# Two gases, one surface: blocked and equilibrated atmospheres

A surface that exchanges two elements with its surroundings responds to two chemical potentials. The problems below build its phase diagram, connect it to gas pressures, and find what remains of it when the gases also react with each other. The last problem treats a GaN surface in ammonia and hydrogen.

**Conventions.** The temperature $T$ is fixed, and $k$ is Boltzmann's constant. Gases are ideal, so a species X has the chemical potential per molecule $\mu_X=\mu_X^\circ+kT\ln(p_X/p^\circ)$ with $p^\circ=1$ bar. The free energies of condensed phases are taken to depend on temperature alone. The partial pressures of NH$_3$, H$_2$ and N$_2$, divided by $p^\circ$, are $a$, $h$ and $w$. Potentials of atoms are counted from the standard gases:

$$\Delta\mu_N=\mu_N-\tfrac12\mu^\circ_{N_2},\qquad \Delta\mu_H=\mu_H-\tfrac12\mu^\circ_{H_2}.$$

Two situations are compared. In **constrained equilibrium** the surface exchanges atoms with NH$_3$ and H$_2$, while every route to or from N$_2$ is blocked. In **full gas equilibrium** the reaction $2\,\mathrm{NH_3}\rightleftharpoons \mathrm{N_2}+3\,\mathrm{H_2}$ is balanced as well.

## Problem 1. Which potentials does the surface feel?

A GaN slab carries phase $i$ on its front face. Per surface cell it holds $N_{Ga,i}$, $N_{N,i}$ and $N_{H,i}$ atoms and has free energy $G_i$. All phases share the same cell area and the same back face. Bulk GaN is present, with free energy $g$ per formula unit. Find the quantity that ranks the phases.

**Predict first.** Three elements are exchanged. How many potentials stay free?

### Solution

At given temperature and potentials, the stable phase has the lowest grand potential

$$\Gamma_i=G_i-N_{Ga,i}\mu_{Ga}-N_{N,i}\mu_N-N_{H,i}\mu_H .$$

Equilibrium with bulk GaN requires $\mu_{Ga}+\mu_N=g$. Eliminating $\mu_{Ga}$ leaves two free potentials:

$$\Gamma_i=G_i-N_{Ga,i}\,g-(N_{N,i}-N_{Ga,i})\mu_N-N_{H,i}\mu_H .$$

Now subtract the value for a reference phase A. The back face cancels, and $\Omega_i=\Gamma_i-\Gamma_A$ becomes

$$\boxed{\Omega_i=F_i-n_i\,\Delta\mu_N-m_i\,\Delta\mu_H}$$

with

$$n_i=(N_{N,i}-N_{Ga,i})-(N_{N,A}-N_{Ga,A}),\qquad m_i=N_{H,i}-N_{H,A},$$

$$F_i=G_i-G_A-(N_{Ga,i}-N_{Ga,A})g-\tfrac12 n_i\mu^\circ_{N_2}-\tfrac12 m_i\mu^\circ_{H_2}.$$

Adding a nitrogen atom and removing a gallium atom both raise $n_i$ by one. The integer $n_i$ therefore counts the nitrogen excess over the GaN composition, measured from that of phase A.

## Problem 2. What shape is a phase boundary?

Let phases $i$ and $j$ have equal $\Omega$. Plot $\Delta\mu_N$ horizontally and $\Delta\mu_H$ vertically, and find the slope of their boundary.

**Predict first.** Can a boundary rise to the right, so that more nitrogen potential must be matched by more hydrogen potential?

### Solution

Write $\Delta n=n_j-n_i$, $\Delta m=m_j-m_i$ and $\Delta F=F_j-F_i$. Equality of the two potentials gives

$$\Delta n\,\Delta\mu_N+\Delta m\,\Delta\mu_H=\Delta F .$$

This is a straight line, because the coefficients are constants. For $\Delta m\neq0$ its slope is

$$\boxed{\frac{d\Delta\mu_H}{d\Delta\mu_N}=-\frac{\Delta n}{\Delta m}}$$

For $\Delta m=0$ and $\Delta n\neq0$ it is vertical.

The slope is positive when one phase has more nitrogen and the other more hydrogen. Three model phases for the front face show the possibilities:

| Phase | Added to the bare face, per cell | $n$ | $m$ |
|---|---|---|---|
| A | nothing | 0 | 0 |
| B | three H | 0 | 3 |
| C | one N and two H | 1 | 2 |

The A–B boundary is horizontal. The A–C boundary has slope $-1/2$. From B to C, $\Delta n=1$ and $\Delta m=-1$, so that boundary has slope $+1$.

To see which side belongs to which phase, differentiate: $\partial(\Omega_j-\Omega_i)/\partial\Delta\mu_N=-\Delta n$. Moving right favours the phase with the larger $n$.

## Problem 3. Why do boundaries meet in threes?

Find the common point of the boundaries among A, B and C for general integers $n_B,m_B,n_C,m_C$. Then ask what it takes for a fourth phase to join them.

**Predict first.** Two lines cross at a point. Why should the third boundary pass through the same point?

### Solution

On the A–B line $\Omega_B=0$, and on the A–C line $\Omega_C=0$. Where both hold, $\Omega_B=\Omega_C$ follows, so the B–C line passes through the crossing. The coordinates solve

$$n_B\Delta\mu_N+m_B\Delta\mu_H=F_B,\qquad n_C\Delta\mu_N+m_C\Delta\mu_H=F_C .$$

With $D=n_Bm_C-n_Cm_B\neq0$,

$$\Delta\mu_N^{t}=\frac{F_Bm_C-F_Cm_B}{D},\qquad \Delta\mu_H^{t}=\frac{n_BF_C-n_CF_B}{D}.$$

Because $D\neq0$, small displacements from this point can give $\Omega_B$ and $\Omega_C$ any pair of small values. Each of the three phases is therefore lowest in some direction.

A fourth phase E takes part if its own $\Omega_E$ also vanishes there:

$$F_E=n_E\Delta\mu_N^t+m_E\Delta\mu_H^t .$$

This is an extra condition on the energies. A slightly larger $F_E$ leaves the three-phase point intact, and a slightly smaller one covers it with phase E. In this sense the meeting of three phases is generic and that of four is not.

For the model phases,

$$\Delta\mu_N^t=F_C-\tfrac23F_B,\qquad \Delta\mu_H^t=\tfrac13F_B .$$

Take the assumed values $F_B=$ −0.3 eV and $F_C=$ 0.1 eV per cell at 1000 K. The triple point then lies at $\Delta\mu_N=$ 0.300 eV and $\Delta\mu_H=$ −0.100 eV.

## Problem 4. How does a gas mixture set a potential?

Begin with a simpler buffer. Hydrogen, oxygen and water vapour are in equilibrium through $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$. Express the oxygen pressure through the other two.

**Predict first.** Both $p_{H_2O}$ and $p_{H_2}$ are doubled at fixed temperature. What happens to $p_{O_2}$?

### Solution

At equilibrium a small advance of the reaction leaves the Gibbs energy stationary:

$$\mu_{H_2O}-\mu_{H_2}-\tfrac12\mu_{O_2}=0 .$$

Insert the ideal-gas potentials and define $\Delta G_f(\mathrm{H_2O},T)=\mu^\circ_{H_2O}-\mu^\circ_{H_2}-\tfrac12\mu^\circ_{O_2}$. Then

$$\boxed{\frac{kT}{2}\ln\frac{p_{O_2}}{p^\circ}=\Delta G_f(\mathrm{H_2O},T)+kT\ln\frac{p_{H_2O}}{p_{H_2}}}$$

The right side contains the ratio of the two pressures, so doubling both leaves $p_{O_2}$ unchanged. The left side equals $\mu_O-\tfrac12\mu^\circ_{O_2}$, and the mixture thus buffers the oxygen potential.

## Problem 5. What do ammonia and hydrogen buffer?

In constrained equilibrium the surface exchanges atoms with NH$_3$ and H$_2$. Find $\Delta\mu_N$ and $\Delta\mu_H$, decide whether they are independent, and redraw the boundaries with $\ln a$ and $\ln h$ as axes.

**Predict first.** Does doubling both pressures again leave the buffered potential unchanged?

### Solution

Exchange with H$_2$ gives $\mu_H=\tfrac12\mu_{H_2}$. Exchange with NH$_3$ gives $\mu_N+3\mu_H=\mu_{NH_3}$. Hence

$$\mu_N=\mu_{NH_3}-\tfrac32\mu_{H_2}.$$

Let $G_f=\mu^\circ_{NH_3}-\tfrac32\mu^\circ_{H_2}-\tfrac12\mu^\circ_{N_2}$ be the standard free energy of formation of one ammonia molecule. Then

$$\boxed{\Delta\mu_N=G_f+kT\ln\frac{a}{h^{3/2}},\qquad \Delta\mu_H=\frac{kT}{2}\ln h}$$

If both pressures are multiplied by $\lambda$, $\Delta\mu_N$ changes by $-\tfrac12kT\ln\lambda$. Doubling them lowers the nitrogen potential, unlike the oxygen potential of the water buffer.

The Jacobian determinant of $(\Delta\mu_N,\Delta\mu_H)$ with respect to $(\ln a,\ln h)$ is $(kT)^2/2$, which is not zero. The two potentials are independent, and the map can be inverted:

$$h=e^{2\Delta\mu_H/kT},\qquad a=e^{(\Delta\mu_N-G_f+3\Delta\mu_H)/kT}.$$

Since the map is linear in the logarithms, boundaries remain straight. Inserting it into the boundary equation gives, for $3\Delta n\neq\Delta m$,

$$\frac{d\ln h}{d\ln a}=\frac{2\Delta n}{3\Delta n-\Delta m}.$$

The A–C slope is 2 and the B–C slope is 1/2. The balanced surface reactions confirm both:

- $\mathrm A+\mathrm{NH_3}\rightleftharpoons\mathrm C+\tfrac12\mathrm{H_2}$ fixes $a/h^{1/2}$.
- $\mathrm B+\mathrm{NH_3}\rightleftharpoons\mathrm C+2\,\mathrm{H_2}$ fixes $a/h^{2}$.

With the assumed value $G_f=$ 0.6 eV at 1000 K, the triple point of Problem 3 corresponds to an ammonia pressure of 9.47 × 10⁻⁴ bar and a hydrogen pressure of 0.0982 bar.

## Problem 6. What does full gas equilibrium remove?

Let N$_2$ be present and the total pressure be fixed at $P=q\,p^\circ$. Compare the accessible parts of the potential plane in the two situations.

**Predict first.** Is the reaction balance enough to turn the plane into a line, or is the fixed total pressure needed too?

### Solution

*Constrained.* The N$_2$ pressure enters neither potential. Nitrogen molecules act as filler, $w=q-a-h$, and $a$ and $h$ can be chosen freely as long as $a+h\le q$. By the invertible map of Problem 5, this triangle of pressures becomes a two-dimensional region of the potential plane.

*Full equilibrium.* Now $\mu_N=\tfrac12\mu_{N_2}$ holds in addition, so

$$\frac{kT}{2}\ln w=G_f+kT\ln\frac{a}{h^{3/2}},$$

or, with $K=e^{-G_f/kT}$,

$$a=K\,h^{3/2}w^{1/2}.$$

Count the variables. Three pressures with one law leave two free, and choosing $w$ and $h$ still reaches any point of the plane. The reaction balance alone does not remove a dimension. The fixed total pressure adds a second equation, $a+h+w=q$, and one variable remains. Put $s=\sqrt w$. Then $s^2+Kh^{3/2}s-(q-h)=0$, whose positive root is

$$s(h)=\tfrac12\left[-Kh^{3/2}+\sqrt{K^2h^3+4(q-h)}\right],\qquad 0<h<q .$$

The accessible set is the curve

$$\boxed{\Delta\mu_N=kT\ln s(h),\qquad \Delta\mu_H=\tfrac12kT\ln h}$$

At fixed temperature and total pressure, full gas equilibrium collapses a region to a curve. If the overall ratio of N to H atoms in the gas is also prescribed, one equation for the one remaining variable selects the state on that curve.

## Problem 7. A GaN surface in ammonia and hydrogen

A gas at 1000 K and a total pressure of 1 bar is mixed with a mole fraction $x_0=$ 0.2 of NH$_3$; the rest is H$_2$. Use the model phases and assumed energies above. Which phase covers the surface if ammonia decomposition is blocked, and which if the same gas equilibrates at constant pressure?

**Predict first.** The atoms in the gas are the same in both cases. Must the surface phase be the same?

### Solution

**Blocked gas.** Here $a=x_0$, $h=1-x_0$ and $w=0$. Problem 5 gives the potentials directly.

**Equilibrated gas.** Let a fraction $\theta$ of the ammonia decompose. Per mole of initial gas the amounts are

$$\nu_{NH_3}=x_0(1-\theta),\quad \nu_{H_2}=1-x_0+\tfrac32x_0\theta,\quad \nu_{N_2}=\tfrac12x_0\theta,$$

with the sum $\nu=1+x_0\theta$. Since $q=1$, the pressure ratios are $a=\nu_{NH_3}/\nu$, $h=\nu_{H_2}/\nu$ and $w=\nu_{N_2}/\nu$. Solving $a=Kh^{3/2}w^{1/2}$ gives $\theta=$ 0.99856.

The potentials and the ranking follow from $\Omega_A=0$, $\Omega_B=F_B-3\Delta\mu_H$ and $\Omega_C=F_C-\Delta\mu_N-2\Delta\mu_H$:

| Quantity | Blocked | Equilibrated |
|---|---|---|
| NH$_3$ pressure (bar) | 0.2 | 2.40 × 10⁻⁴ |
| H$_2$ pressure (bar) | 0.8 | 0.917 |
| N$_2$ pressure (bar) | 0 | 0.0832 |
| $\Delta\mu_N$ (eV) | 0.490 | −0.107 |
| $\Delta\mu_H$ (eV) | −0.00961 | −0.00376 |
| $\Omega_B$ (eV per cell) | −0.271 | −0.289 |
| $\Omega_C$ (eV per cell) | −0.371 | 0.215 |

In the blocked gas the lowest phase is C, with added nitrogen. In the equilibrated gas it is B, with hydrogen alone. The supply of atoms is the same, but the nitrogen potential is not.

**Check the bulk.** Let $g_f$ be the free energy of forming GaN from elemental gallium and N$_2$ at $p^\circ$. Gallium does not separate out as long as its potential lies below that of the element, which means $\Delta\mu_N>g_f$. With the assumed value $g_f=$ −0.2 eV, both states meet this condition.

**One more prediction.** Could another N-to-H ratio bring phase C back in full equilibrium at 1 bar?

On the curve of Problem 6 with $q=1$, both $h$ and $w$ are below 1. Both potentials are then negative, and

$$\Omega_C=F_C-\Delta\mu_N-2\Delta\mu_H>F_C>0=\Omega_A .$$

Phase C loses to A at every point of the curve. Its smallest $\Omega_C$ there is 0.182 eV. What remains is a single change of phase among A, B and C, where $\Delta\mu_H=F_B/3$:

$$h=e^{2F_B/(3kT)} .$$

This is a hydrogen pressure of 0.0982 bar. Below it A has the lowest $\Omega$ of the three, and above it B. Gallium stays bound in GaN as long as $\Delta\mu_N>g_f$; this fails as $h\to1$, where $s(h)\to0$ and $\Delta\mu_N$ falls without limit. At the crossing $\Delta\mu_N=$ −0.00445 eV, which also satisfies the gallium condition.

The model's two-dimensional diagram has three phases and a triple point. Its equilibrium curve at 1 bar passes through two of those phases and misses the third, which the blocked mixture reaches.

$\Delta\mu_N$ is plotted against the hydrogen pressure ratio $h$ at 1000 K, with $F_B=$ −0.3 eV, $F_C=$ 0.1 eV and $G_f=$ 0.6 eV; the equilibrium curve is for a total pressure of 1 bar, and the two marked states belong to the gas mixed with $x_0=$ 0.2. Phase C lies above its lower edge, and beneath that edge the vertical line separates A on the left from B on the right. The equilibrium curve stays below the edge of C throughout and passes from A to B, while the blocked gas lies inside C.

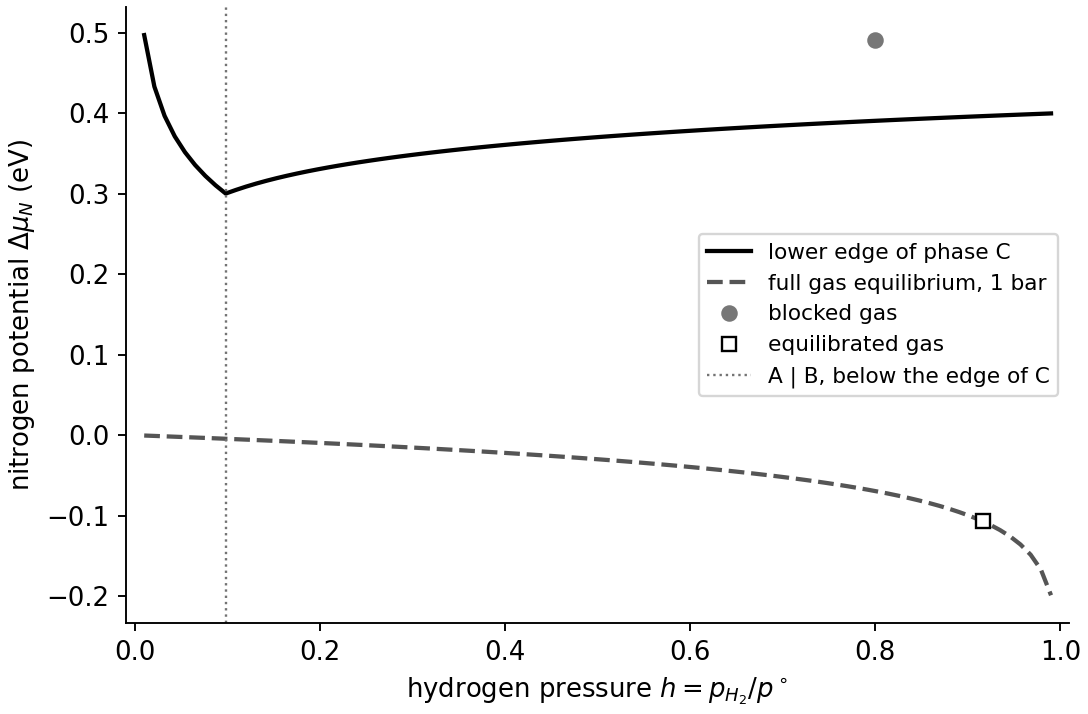

